# Sizing a bubble for a 5 cm bath

**Need.** Nitrogen is bubbled through liquid titanium tetrachloride to carry its vapour to a deposition chamber. Each bubble rises 5 cm at roughly 20 cm/s, then bursts and mixes. The mixed gas may lack at most 1 % of its saturation concentration $c_s$. Choose a bubble diameter $d$: 5, 4.5 or 4 mm.

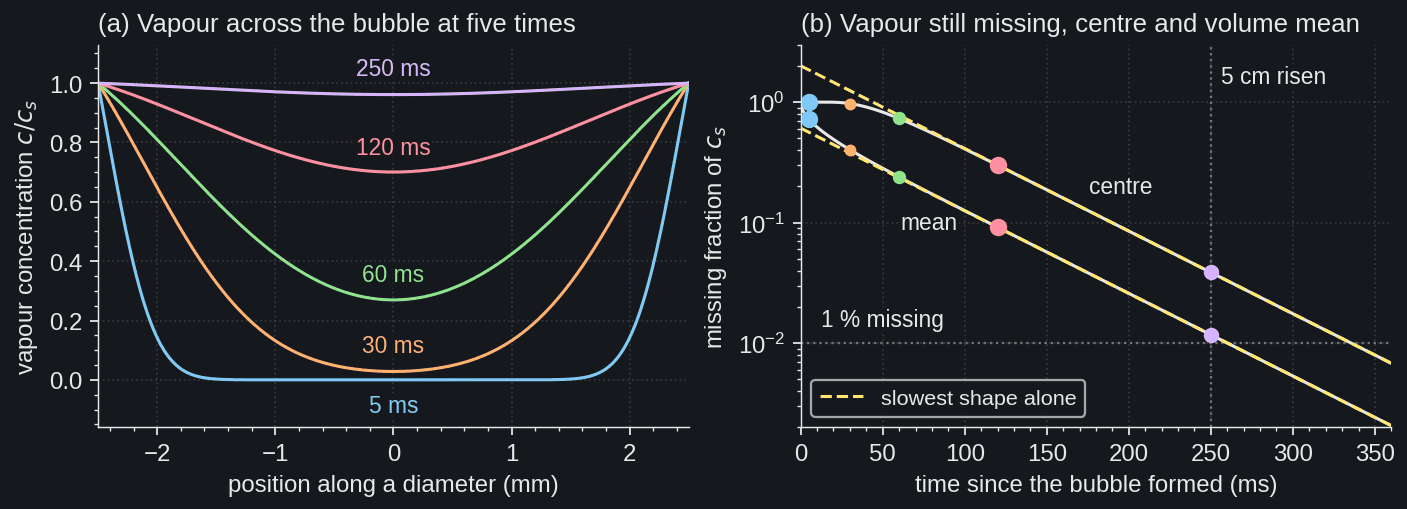

**Follow one 5 mm bubble.** The curves solve the diffusion equation for a sphere of still gas with a saturated surface. At 30 ms the orange profile is almost empty at the centre, yet its lower dot in (b) shows that more than half the total load is aboard. The outermost half millimetre holds 49 % of the volume and fills first. Bursting mixes everything, so the "mean" curve decides. Follow it to the purple dot at the end of the rise: which side of the 1 % line is it on?

**Set the budget.** Two effects are absent from the curves. Falling pressure during the rise leaves about 0.2 % missing, and evaporative cooling of the surface costs about 0.3 %. These are estimates for a single 5 mm bubble, and I keep them for the smaller ones. Diffusion may therefore leave only 0.5 %.

**Scale the size.** Find the time $t_*$ at which the mean curve falls to $5\times10^{-3}$. Diffusion times grow as $d^2$, so the bubble must satisfy

$$d\le 5\ \text{mm}\,\sqrt{\frac{250\ \text{ms}}{t_*}}\approx 4.5\ \text{mm}.$$

The middle size thus sits on the limit, with nothing in reserve.

**Choice: 4 mm.** It needs only $(4/5)^2\,t_*=0.64\,t_*$, which leaves more than 50 ms of the 250 ms rise unused. The bubble could climb at 25 cm/s and still meet the need.

Circulation of the gas inside the bubble would shorten the filling and add to this margin. Steady bubbling that chills the whole bath would eat into it, so the liquid must be held at temperature.